## Orifice calibration pressure: limits and scaling

**Premises.** I feed a steady throughput $Q$ of ideal gas, molecular mass $m$, into chamber 1. It passes through a circular orifice of radius $a$, thickness $L$ and conductance $C$ into chamber 2, pumped at speed $S$. I assume Maxwellian gas in both chambers at one temperature $T$, no other sources or sinks, cosine-law wall scattering, and a mean free path $\lambda\gg a,L$. The balance $Q=C(p_1-p_2)=Sp_2$ gives

$$p_1=Q\left(\frac1C+\frac1S\right)=\frac{Q}{C(1-1/R)},\qquad R=\frac{p_1}{p_2}=1+\frac SC.$$

**Dimensions.** Collisionless flow is linear, so $p_1\propto Q$. With mean speed $\bar c=\sqrt{8k_BT/\pi m}$, the impingement rate gives $C_0=\pi a^2\bar c/4$ at $L=0$. The quantities $a,L,\bar c,S$ span two dimensions, leaving two groups, $x=L/2a$ and $s=S/C_0$. With transmission probability $W(x)=C/C_0$,

$$\frac{p_1C_0}{Q}=\frac1{W(x)}+\frac1s.$$

**Pump speed.** For $S\gg C$ I write $p_1=(Q/C)(1+C/S)$; for $S\ll C$, $p_1=(Q/S)(1+S/C)$. Both expansions terminate, and the crossover is $S=C$, or $R=2$. Omitting the pump term underestimates $p_1$ by the fraction $1/R$. At fixed $Q$ and $C$, $\partial\ln p_1/\partial\ln R=-1/(R-1)$, so errors in a measured $R$ are amplified below the crossover.

The leading terms of the two expansions are the asymptotes of $p_1$, which I plot against $S$ for the hydrogen example below, at fixed $Q=$ 10⁻⁵ Pa m³/s and $C=$ 0.0342 m³/s. With a slow pump $p_1$ follows $p_2=Q/S$; with a fast one it levels off at $Q/C$, set by the orifice alone. The asymptotes cross at $S=C$, where $p_1$ is twice either of them.

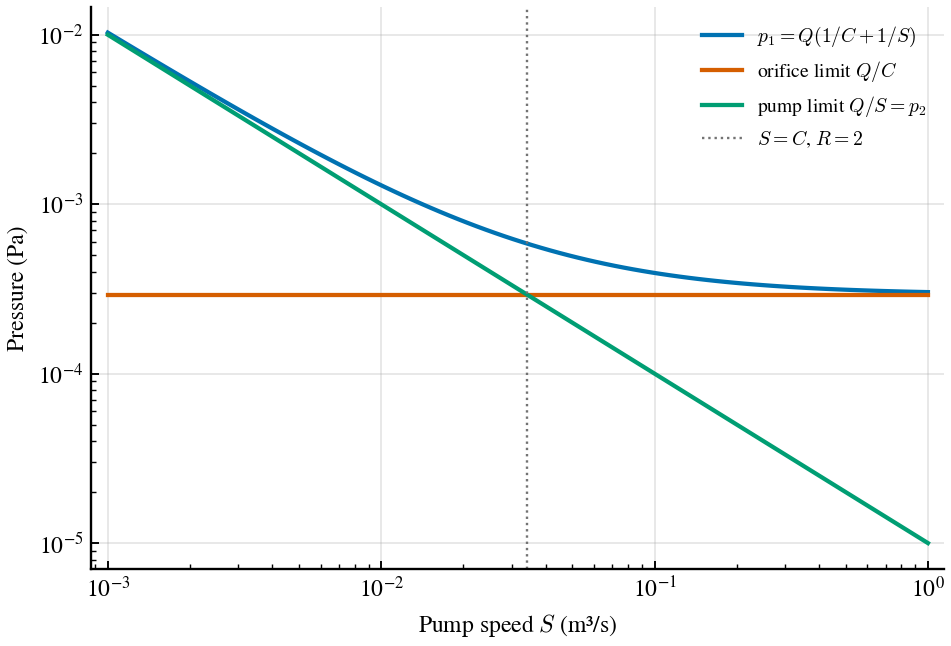

**Thickness.** I measure axial position $z$ in diameters. The view factor between cross-sections a distance $u$ apart is

$$G(u)=\left(\sqrt{1+u^2}-u\right)^2=1-2u+2u^2+O(u^3).$$

With chamber 2 empty, let $n(z)$ be the wall's emitted flux density relative to the entering one, extended by 1 upstream and 0 downstream. Summing the net flow through any section $z$ and integrating by parts gives

$$W=\int_0^xG(|z-z'|)\,d\mu(z'),\qquad d\mu=-dn,$$

where $\mu$, including the end jumps, has unit weight.

For $x\ll1$ the wall sees both chambers equally, so $n=1/2+O(x)$. Averaging the equations at $z=0$ and $z=x$,

$$W=1-x+\int_0^x\left[z'^2+(x-z')^2\right]d\mu+O(x^3)=1-x+x^2+O(x^3).$$

To first order, therefore,

$$C=\frac{\pi a^2\bar c}{4}\left(1-\frac{L}{2a}\right).$$

For $x\gg1$, $n$ varies slowly away from the ends, so $W\simeq-2n'\int_0^\infty G\,du=-4n'/3$. Then $n'\simeq-1/x$ gives $W\simeq4/(3x)$, which crosses the thin limit $W=1$ at $x=4/3$.

I bound the correction. Being convex and decaying to zero, $G$ is a positive-definite kernel (Pólya's criterion), so the solution minimises $\iint G\,d\mu\,d\mu$ at unit weight, with minimum $W$. A uniform $\mu$ gives

$$W\le\frac2{x^2}\int_0^x(x-u)G\,du=\frac4{3x}-\frac{\ln x}{2x^2}+O(x^{-2}),$$

the logarithm coming from the tail $G\simeq1/(4u^2)$.

**Size and gas.** Thin orifices have $C\propto a^2\sqrt{T/m}$, long ones $C\propto a^3\sqrt{T/m}/L$. At fixed $S$, a lighter gas thus lowers $R$. To first order in $L$, the crossover $C=S$ lies at

$$a_*=2\sqrt{\frac{S}{\pi\bar c}}+\frac L4.$$

**Hydrogen.** I take $m=$ 2.016 amu, $T=$ 300 K, $2a=$ 10 mm and $Q=$ 10⁻⁵ Pa m³/s. I assume $L=$ 0.2 mm and a turbopump hydrogen speed $S=$ 0.05 m³/s. The model gives, with first-order $C$:

| Quantity | Value |
|---|---|
| $\bar c$ | 1780 m/s |
| $C$ | 0.0342 m³/s |
| $R$ | 2.46 |
| $p_1$ | 4.93 × 10⁻⁴ Pa |
| $p_2$ | 2.00 × 10⁻⁴ Pa |
| $2a_*$ | 12.1 mm |

Using $Q/C$ alone would put $p_1$ too low by 40.6 %. In $p_1C_0/Q\simeq1+x+1/s$, the pump term 0.697 exceeds the thickness term 0.020; they become equal at $S=$ 1.74 m³/s.

For an assumed hard-sphere diameter $\delta=$ 0.3 nm, $\lambda=k_BT/(\sqrt2\pi\delta^2p_1)$ gives $\lambda/2a=$ 2100. This ratio scales as $1/Q$, so my collisionless premise requires $Q\ll$ 0.021 Pa m³/s.